The Carnahan–Starling equation and its thermodynamics

1. On what is assumed

Take N identical classical spheres of mass m and diameter σ in a periodic cube of volume V at temperature T. The potential energy is a sum of pair terms u(r), infinite for a centre distance r < σ and zero for r > σ. The diameter is independent of temperature and density.

Write k for Boltzmann's constant, β = 1/(kT), ρ = N/V for the number density and v = πσ³/6 for the volume of one sphere. The packing fraction is η = ρv, and the compressibility factor is Z = βP/ρ, where P is the pressure. The letters a and s denote the Helmholtz energy and the entropy per particle, and μ is the chemical potential. An excess quantity, marked "ex", is the value for the fluid minus that for the ideal gas at the same T and ρ.

All results refer to the limit of large N and V at fixed ρ. The fluid is taken to be a single homogeneous, isotropic phase at every packing fraction from zero to the one considered, with a pressure represented by its virial series. One further premise, about the coefficients of that series, enters in comment 5.

2. On why the temperature drops out

After the momentum integrals the canonical partition function is VᴺQ/(N! Λ³ᴺ). Here Λ = h/√(2πmkT) is the thermal wavelength, h is Planck's constant, and Q is the average of the Boltzmann factor over centres placed independently and uniformly in the cube. That factor is 0 if any two spheres overlap and 1 otherwise. Hence Q is the probability that a random placement has no overlap, and it contains no temperature.

Measuring lengths in units of the cube edge shows that Q depends on N and σ³/V, or equivalently on N and η. Define φ(η) as the limit of −(ln Q)/N. Stirling's formula then gives

a = kT[ln(ρΛ³) − 1 + φ(η)],  so that βa_ex = φ(η).  (1)

The pressure is P = ρ²(∂a/∂ρ) at fixed T. Since ρ ∂/∂ρ = η ∂/∂η at fixed σ,

Z = 1 + η dφ/dη.  (2)

Thus Z is a function of the single variable η. Spheres of vanishing diameter have Q = 1, which fixes the constant of integration: φ(0) = 0.

3. On where the coefficient 4 comes from

The virial series is Z = 1 + B₂ρ + B₃ρ² + …. With the dimensionless coefficients bₙ = Bₙ/vⁿ⁻¹ it reads

Z = 1 + Σ bₙηⁿ⁻¹,  summed over n = 2, 3, 4, ….  (3)

Mayer's cluster expansion for a pair potential expresses the coefficients through f(r) = exp(−βu) − 1. For hard spheres f is −1 inside r = σ and 0 outside. The second coefficient is

B₂ = −(1/2) ∫ f d³r = (1/2)(4π/3)σ³ = 4v.

Each sphere excludes the centre of another from a ball of radius σ, whose volume is 8v. The factor 1/2 counts each pair once, and so b₂ = 4.

4. On where the coefficient 10 comes from

With particle 1 held at the origin, the third coefficient is

B₃ = −(1/3) ∫∫ f(r₁₂) f(r₁₃) f(r₂₃) d³r₂ d³r₃.

The product is −1 when all three distances are below σ and zero otherwise. Fix r₁₂ = r < σ. Particle 3 must then lie in the lens common to two balls of radius σ whose centres are r apart. The plane midway between the centres cuts the lens into two equal caps. Slicing a cap into discs at distance z from the centre of its ball gives the lens volume

W(r) = 2 ∫ π(σ² − z²) dz  (z from r/2 to σ)
= (4π/3)σ³ [1 − 3r/(4σ) + r³/(16σ³)].

Integration over the position of particle 2 gives

B₃ = (1/3) ∫ 4πr² W(r) dr  (r from 0 to σ)
= (16π²/9)σ⁶ (1/3 − 3/16 + 1/96) = (5π²/18)σ⁶.

Since v² = π²σ⁶/36, this is b₃ = 10.

5. On the step that is a postulate

For the fourth coefficient we take Boltzmann's closed form as a known result:

b₄ = [2707π + 438√2 − 4131 arccos(1/3)]/(70π) = 18.365.

The Carnahan–Starling postulate has two parts. Replace b₄ by the nearest integer, 18, and let bₙ be a quadratic polynomial in n for all n ≥ 2.

Three values determine a quadratic. The sequence 4, 10, 18 has first differences 6 and 8 and second difference 2, so Newton's interpolation formula gives

bₙ = 4 + 6(n − 2) + (n − 2)(n − 3) = n² + n − 2.  (4)

The sequence continues with 28 and 40. The postulate preserves b₂ and b₃ and lowers b₄ by 0.365. The resulting equation of state is therefore an approximation that departs from the hard-sphere series at order η³.

Formula (4) vanishes at n = 1, whereas the ideal-gas term of Z is 1. That term has to be kept outside the sum, as it is in (3).

6. On doing the sum

Put j = n − 1, so that the coefficient of ηʲ is (j + 1)² + (j + 1) − 2 = j² + 3j for j ≥ 1. The geometric series 1 + η + η² + … = 1/(1 − η) converges for 0 ≤ η < 1 and may be differentiated term by term there. Applying η d/dη once and then again gives

Σ jηʲ = η/(1 − η)²,  Σ j²ηʲ = η(1 + η)/(1 − η)³.

Add three times the first sum to the second:

Z − 1 = [η(1 + η) + 3η(1 − η)]/(1 − η)³ = (4η − 2η²)/(1 − η)³.  (5)

Restoring the 1 as (1 − 3η + 3η² − η³)/(1 − η)³ gives the Carnahan–Starling equation,

Z = (1 + η + η² − η³)/(1 − η)³.  (6)

7. On how a pressure fixes the contact value

Let g(r) be the radial distribution function, normalised to 1 at large r. For a smooth pair potential the virial theorem states

Z = 1 − (2π/3)βρ ∫ r³ u′(r) g(r) dr  (r from 0 to ∞).

For hard spheres u′ is singular at the very point where g jumps, so the product has to be defined as the limit of steep smooth repulsions. Write g = y exp(−βu). The function y is continuous at σ: the Boltzmann factor of the chosen pair has been removed from it, and what remains is an integral over the other particles that varies continuously with r.

Now −βu′g = y d[exp(−βu)]/dr. In the hard-sphere limit exp(−βu) becomes a unit step at σ, and its derivative becomes δ(r − σ). The integral picks out y(σ), which equals g(σ+), the limit of g from outside the core. With (2π/3)ρσ³ = 4η,

Z = 1 + 4η g(σ+).  (7)

Dividing (5) by 4η gives the Carnahan–Starling contact value,

g(σ+) = (1 − η/2)/(1 − η)³.  (8)

8. On the two Percus–Yevick pressures

The direct correlation function c(r) is defined by the Ornstein–Zernike equation g − 1 − c = ρ c∗(g − 1), where ∗ is convolution in three dimensions. The Percus–Yevick closure for hard spheres sets c = 0 outside the core, with g = 0 inside. We take its Wertheim–Thiele solution as a known result. For x = r/σ < 1,

c = −λ₁ + 6ηλ₂x − (η/2)λ₁x³,
λ₁ = (1 + 2η)²/(1 − η)⁴,  λ₂ = (1 + η/2)²/(1 − η)⁴.

The virial route uses (7). The convolution is continuous, so g − 1 − c is continuous at σ, and the contact value in this closure is

−c(σ−) = (1 + η/2)λ₁ − 6ηλ₂ = (1 + η/2)/(1 − η)².

The last step uses (1 + 2η)² − 6η(1 + η/2) = (1 − η)². Insertion in (7) gives

Z_v = (1 + 2η + 3η²)/(1 − η)².  (9)

The compressibility route uses the compressibility theorem, ∂(βP)/∂ρ = 1 − ρ ∫ c d³r at fixed T. The left side is d(ηZ)/dη, and ρ d³r becomes 24ηx² dx. Integration over x from 0 to 1 gives

d(ηZ_c)/dη = 1 + (8η + 2η²)λ₁ − 36η²λ₂ = (1 + 2η)²/(1 − η)⁴.

The right side is the derivative of η(1 + η + η²)/(1 − η)³, which vanishes at η = 0 as the pressure must. Therefore

Z_c = (1 + η + η²)/(1 − η)³.  (10)

9. On why the weights are 2/3 and 1/3

Over the denominator (1 − η)³ the numerator of (9) becomes 1 + η + η² − 3η³. Comparison with (6) and (10) shows that

Z_c = Z + η³/(1 − η)³,  Z_v = Z − 2η³/(1 − η)³.

Both routes thus reproduce b₂ and b₃, and their fourth coefficients are 19 and 16. A mixture with weight w on Z_c has the fourth coefficient 18 if 19w + 16(1 − w) = 18, that is, if w = 2/3. The two deviations are multiples of the same function of η, so this weight cancels them at every order:

Z = (2Z_c + Z_v)/3.  (11)

The postulate (4) and the mixing rule (11) are therefore two statements of the same approximation.

The Carnahan–Starling curve of Z against η runs between the two Percus–Yevick curves, always twice as far from Z_v as from Z_c, while the virial series cut off after Boltzmann's b₄ falls below all three in the dense fluid. At η = 0.45, the value assumed for the melting state in comment 13, Z = 9.38 lies between Z_v = 8.29 and Z_c = 9.93, and the truncated series reaches only 6.50.

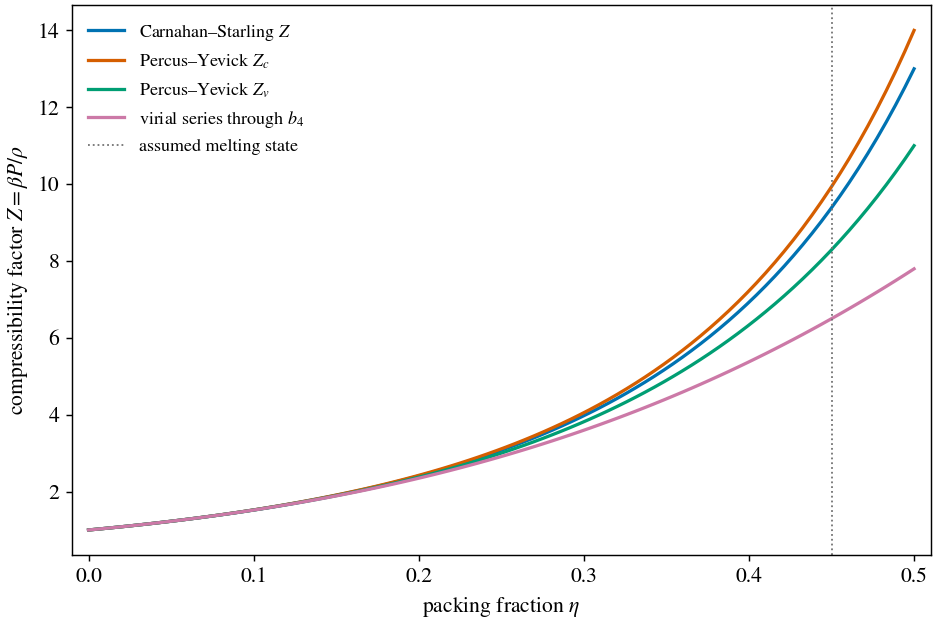

10. On integrating to the free energy

By (2) and (5),

dφ/dη = (Z − 1)/η = (4 − 2η)/(1 − η)³ = 2/(1 − η)³ + 2/(1 − η)².

The splitting follows from 4 − 2η = 2 + 2(1 − η). The integration runs from the dilute gas to the state considered, and here the premise of a single phase along the whole path is used. With φ(0) = 0,

βa_ex = φ = 1/(1 − η)² + 2/(1 − η) − 3 = (4η − 3η²)/(1 − η)².  (12)

The series gives the same function term by term. Since n² + n − 2 = (n − 1)(n + 2), the divisor n − 1 produced by integrating ηⁿ⁻² cancels, and

φ = Σ (n + 2)ηⁿ⁻¹ = 4η + 5η² + 6η³ + …,  with n ≥ 2.  (13)

11. On the chemical potential

For one component μ = a + P/ρ. The ideal gas at the same T and ρ has βP/ρ = 1, so subtraction leaves βμ_ex = φ + Z − 1. Putting (12) and (5) over a common denominator gives

βμ_ex = [(4η − 3η²)(1 − η) + 4η − 2η²]/(1 − η)³
= (8η − 9η² + 3η³)/(1 − η)³.  (14)

Adding one sphere at fixed V multiplies Q by the probability that a randomly placed centre lies farther than σ from all the others, averaged over their equilibrium configurations. By the partition function of comment 2, that probability is exp(−βμ_ex). To first order (14) makes it 1 − 8η, in agreement with the excluded volume 8v per sphere of comment 3.

The Gibbs–Duhem relation at fixed T requires ∂(βP)/∂ρ = 1 + η d(βμ_ex)/dη. Differentiating (14) gives d(βμ_ex)/dη = (8 − 2η)/(1 − η)⁴, and hence

∂(βP)/∂ρ = (1 + 4η + 4η² − 4η³ + η⁴)/(1 − η)⁴.

Differentiating ηZ from (6) gives the same expression, so the pressure and the chemical potential are consistent.

12. On the entropy and its reference state

Take s = −∂a/∂T at fixed ρ in (1). Because σ is constant, fixed ρ means fixed η, and φ is not differentiated. With Λ proportional to 1/√T,

s = s_id + s_ex,  s_id/k = 5/2 − ln(ρΛ³),  (15)

s_ex/k = −φ = −(4η − 3η²)/(1 − η)².  (16)

The first part is the Sackur–Tetrode entropy. The excess energy a_ex + Ts_ex is zero, so the excess free energy is entirely entropic. Every term of (13) is positive and increasing for 0 < η < 1, so s_ex is negative and falls as the packing fraction rises.

A comparison at equal pressure gives a different quantity. The ideal gas with the same T and P has density βP = ρZ, and by (15) its entropy per particle is lower than s_id by k ln Z. The entropy of the fluid relative to that gas is therefore

Δs_P = s_ex + k ln Z.  (17)

13. On the numbers for a model of liquid potassium at melting

Represent the liquid metal by hard spheres with the mass of a potassium atom, m = 39.0983 amu. For the melting state of this model assume a packing fraction η = 0.45, a temperature T = 340 K and a number density ρ = 13 nm⁻³. These three values are assumed parameters, and the results below belong to the model and are not measured properties of potassium. They imply a diameter σ = ∛(6η/(πρ)) = 0.404 nm.

Equations (6), (8), (12) and (14) give

Z = 9.38,
g(σ+) = 4.66,
βa_ex = 3.94,
βμ_ex = 12.3.

By (16) the excess entropy is s_ex/k = −3.94. Multiplication by the gas constant gives the molar value, −32.8 J/(mol K). The three terms written out in (13) supply 85.2 percent of it, and the remainder comes from the coefficients extrapolated by (4).

The excess entropy depends on the assumed η and on none of m, T and ρ separately. Raising η by 0.01 changes s_ex/k by −0.19. Referred to the ideal gas at the pressure of the hard-sphere fluid, the original state has Δs_P/k = −1.70 by (17).

The mass, temperature and density enter through the ideal part. The thermal wavelength is Λ = 0.0151 nm, so that ρΛ³ = 4.51 × 10⁻⁵ and, by (15), s_id/k = 12.51. Adding the excess part gives s/k = 8.56, or 71.2 J/(mol K). At its assumed melting state the model liquid thus has 3.94 k less entropy per atom than the ideal gas of the same temperature and density.